Inhibitor, trench and temperature: what moves growth toward the bottom?

Question. TiO₂ is deposited in a trench from a precursor and an alcohol-type inhibitor that the walls consume. At the starting conditions the film grows slightly faster at the bottom than at the mouth. What happens to this lead if one changes (1) the inhibitor concentration, (2) the trench depth, (3) the precursor concentration, (4) the reactivity of the inhibitor, or (5) the temperature? Predict the sign and size of each effect.

THE MODEL

The trench has depth L and width w, and z runs from the mouth (z = 0) to the bottom (z = L). Both gases diffuse in steady state, and their number densities c (precursor) and I (inhibitor) are fixed at c₀ and I₀ at the mouth. The trench shape is treated as constant while the gas profiles are computed. Per unit wall area,

precursor uptake, and hence growth: R = k c/(1 + K I)
inhibitor consumption: kᵢ I

The inhibitor slows growth through K I, and it is itself used up on the way down. Both gases therefore thin out with depth: the loss of precursor slows growth at the bottom, while the loss of inhibitor speeds it up. The sign of the net effect depends on which loss counts for more.

Define the squared Thiele moduli

φₚ² = 2 k L²/[Dₚ w (1 + K I₀)]
φᵢ² = 2 kᵢ L²/(Dᵢ w)

where Dₚ and Dᵢ are the diffusivities. The precursor modulus contains the inhibited rate at the mouth. Both squares are taken as small, and terms of first order in them are kept.

THE CRITERION

The gas that crosses the plane at depth z must supply the two walls below it. To leading order, the wall uptake equals its mouth value everywhere, so for the inhibitor

−Dᵢ w dI/dz = 2 kᵢ I₀ (L − z)

With x = z/L, integration from the mouth gives

I/I₀ = 1 − φᵢ² (x − x²/2)

The same balance for the precursor, with its mouth uptake k c₀/(1 + K I₀), gives

c/c₀ = 1 − φₚ² (x − x²/2)

Now let κ = K I₀ and θ = κ/(1 + κ). The denominator of the rate law can be written as

1 + K I = (1 + κ)[1 − θ(1 − I/I₀)]

Inserting both profiles and expanding to first order yields

R(x)/R(0) = 1 + (θ φᵢ² − φₚ²)(x − x²/2)

The function x − x²/2 rises from 0 at the mouth to 1/2 at the bottom. The bottom lead δ = R(L)/R(0) − 1 is therefore

δ = (θ φᵢ² − φₚ²)/2

Growth is faster at the bottom if φᵢ² K I₀/(1 + K I₀) > φₚ².

These balances leave out the gas consumed by the trench floor. If the floor follows the same rate laws as the walls, its uptake multiplies both first-order losses at the bottom by 1 + w/L. The criterion keeps its form, and δ gains this factor. The numbers below are for the balance without floor uptake.

A FORM FOR QUICK PREDICTIONS

Let the molecules collide with the walls alone, and describe their diffusion by D = (2/3) w v̄, where v̄ is the mean thermal speed of the gas in question. This is the model relation D = d v̄/3 with the hydraulic diameter d = 2w. Write the rate constants as k = sₚ v̄ₚ/4 and kᵢ = sᵢ v̄ᵢ/4, where sₚ is the reaction probability of the precursor on the uninhibited surface and sᵢ is the consumption probability of the inhibitor. The speeds cancel:

φᵢ² = (3/4) sᵢ (L/w)²
φₚ² = (3/4) sₚ (L/w)²/(1 + κ)

The ratio of the two sides of the criterion is then

S = θ φᵢ²/φₚ² = K I₀ sᵢ/sₚ

and the lead becomes

δ = φₚ² (S − 1)/2

S sets the sign: the bottom leads for S > 1 and lags for S < 1. The factor φₚ² sets the scale. Each change can be judged by asking what it does to S and what it does to φₚ².

STARTING POINT

The trench is 100 nm wide and 1000 nm deep. The temperature is 500 K, and the inhibitor density at the mouth is 2 × 10¹⁴ cm⁻³. The kinetic parameters are assumed: K = 2 × 10⁻¹⁴ cm³, sₚ = 0.001 and sᵢ = 0.0005. The results belong to this model process and are not measured properties of TiO₂ growth.

These inputs give κ = 4, φᵢ² = 0.0375 and φₚ² = 0.0150. Hence S = 2 and δ = 0.750 %. The bottom leads. The threshold S = 1 lies at the inhibitor density sₚ/(K sᵢ) = 1.00 × 10¹⁴ cm⁻³.

CHANGE 1: INHIBITOR CONCENTRATION

Reasoning. S is proportional to I₀. Cutting I₀ to a quarter takes S from 2 to 0.500, below the threshold, so the lead turns into a lag. At the same time the mouth is less inhibited, and φₚ² grows by the factor (1 + κ)/(1 + κ/4) = 2.50. The larger scale strengthens the lag.

Calculation. At I₀ = 5 × 10¹³ cm⁻³, φₚ² = 0.0375 and δ = −0.938 %.

Now go the other way and raise I₀ to four times its starting value. S grows to 8, but φₚ² shrinks because the whole surface is more strongly inhibited. The lead becomes 1.54 %, which is 2.06 times the starting lead. In terms of κ,

δ = (3/8)(L/w)² (κ sᵢ − sₚ)/(1 + κ)

Its derivative with respect to κ is proportional to (sᵢ + sₚ)/(1 + κ)² and is positive. More inhibitor thus raises δ throughout this first-order model, toward the ceiling (3/8)(L/w)² sᵢ = 1.88 %. The price is growth rate: the fourfold inhibitor density divides the mouth rate by 3.40.

CHANGE 2: TRENCH DEPTH

Reasoning. Neither L nor w appears in S. A deeper trench exhausts both gases more, and in the same proportion. The sign of δ stays, while its size follows (L/w)². Doubling the depth should multiply the lead by 4. Halving the width at the original depth gives the same value, because the model contains L and w through their ratio.

Calculation. At L = 2000 nm, φᵢ² = 0.150, φₚ² = 0.0600 and δ = 3 %. If the starting point had been below the threshold, the same change would have multiplied a lag by 4. Depth amplifies whatever sign the chemistry has set.

The bottom lead δ from the first-order formula is plotted against the inhibitor density I₀ at the mouth for trenches 1000 nm and 2000 nm deep, with the width held at 100 nm, the temperature at 500 K and the kinetic parameters at their starting values. Both curves rise with I₀ and cross zero at the same density, 1.00 × 10¹⁴ cm⁻³, where S = 1. On either side of this threshold, the deeper trench has the larger lead or lag.

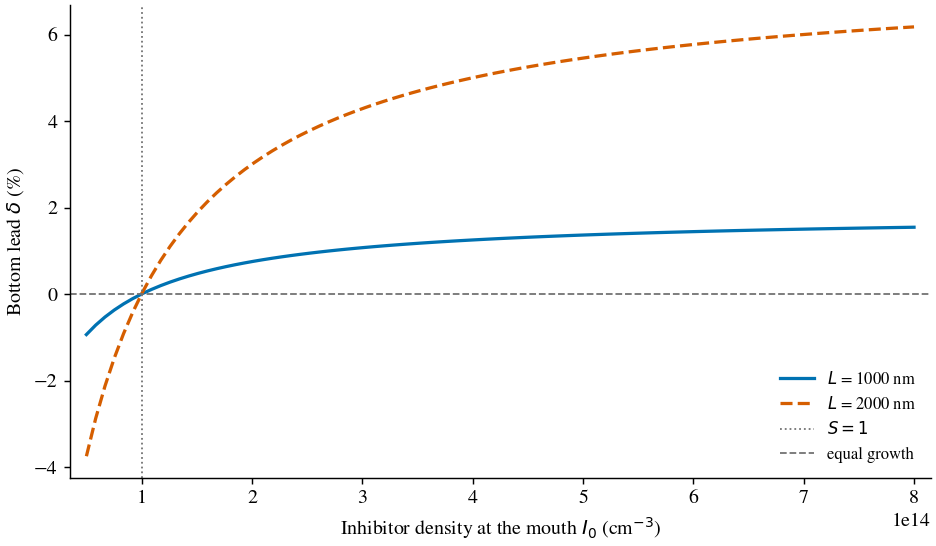

CHANGE 3: PRECURSOR CONCENTRATION

Reasoning. The rate law is linear in c, and the inhibitor balance does not contain c. Doubling c₀ doubles c at every depth. Neither S nor φₚ² changes.

Calculation. The lead remains δ = 0.750 %. The growth rate doubles at the mouth and at the bottom, and so does the absolute difference between them. In this model, precursor supply is a control for speed that leaves the relative profile alone.

CHANGE 4: A MORE REACTIVE INHIBITOR

Reasoning. Let another alcohol-type inhibitor have the same K but twice the consumption probability, an assumed sᵢ = 0.001. The mouth rate and φₚ² stay as they were, while S doubles. Because δ depends on S − 1, the lead grows by the factor (2S − 1)/(S − 1), evaluated with the starting S. That factor is 3, larger than the factor 2 by which sᵢ has changed.

Calculation. φᵢ² = 0.0750, S = 4 and δ = 2.25 %. Halving the original sᵢ would instead bring S to 1, where the two first-order effects cancel.

CHANGE 5: TEMPERATURE

Reasoning. Let K fall on heating with an assumed adsorption energy Q = 0.6 eV, and let sₚ rise with an assumed activation energy E = 0.3 eV. Take sᵢ as independent of temperature, an assumption of the model, and hold the mouth densities c₀ and I₀ fixed. With T₀ as the starting temperature and S₀ the starting value of S,

K(T) = K(T₀) exp[−(Q/kB)(1/T₀ − 1/T)]
sₚ(T) = sₚ(T₀) exp[(E/kB)(1/T₀ − 1/T)]

where kB is the Boltzmann constant. A hotter surface holds less inhibitor and consumes precursor more readily. Both effects lower S, and their energies add:

S(T) = S₀ exp[−((Q + E)/kB)(1/T₀ − 1/T)]

Heating therefore works against the bottom. The lead vanishes at the temperature T* given by

1/T* = 1/T₀ − kB ln S₀/(Q + E)

Calculation. T* = 517.2 K. At 540 K, κ has fallen to 1.43 and sₚ has risen to 0.00167, so that S = 0.426 and δ = −1.49 %. The bottom now lags. To return to S = 1 at this temperature, the inhibitor density at the mouth must be raised to sₚ/(K sᵢ) = 4.70 × 10¹⁴ cm⁻³, with K and sₚ taken at the new temperature.

CHECK AGAINST THE FULL GAS BALANCES

The predictions rest on a first-order expansion. Without that expansion, and still without floor uptake, the inhibitor profile v = I/I₀ is

v = cosh[φᵢ(1 − x)]/cosh φᵢ

and the precursor profile u = c/c₀ obeys

d²u/dx² = φₚ² u/[1 − θ(1 − v)], with u = 1 at x = 0 and du/dx = 0 at x = 1

Central differences on 20 equal intervals give u at the bottom, and the lead follows from δ = u(1)/[1 − θ(1 − v(1))] − 1. The values of δ compare as follows.

Starting point: first order 0.750 %, full balance 0.733 %
Inhibitor at one quarter: first order −0.938 %, full balance −0.946 %
Inhibitor fourfold: first order 1.54 %, full balance 1.54 %
Depth doubled: first order 3 %, full balance 2.73 %
Inhibitor twice as reactive: first order 2.25 %, full balance 2.21 %
Heated to 540 K: first order −1.49 %, full balance −1.49 %

The signs agree in all six cases. For the doubled depth, the first-order formula overstates the lead.

ANSWER IN BRIEF

(1) Less inhibitor lowers δ and reverses its sign below the threshold density; more inhibitor raises δ toward a ceiling.
(2) More depth keeps the sign and multiplies δ by the square of the depth ratio.
(3) More precursor raises the growth rate and leaves δ unchanged.
(4) A more reactive inhibitor of equal K raises δ, here by more than the change in reactivity itself.
(5) Heating lowers S and turns the lead into a lag above T*.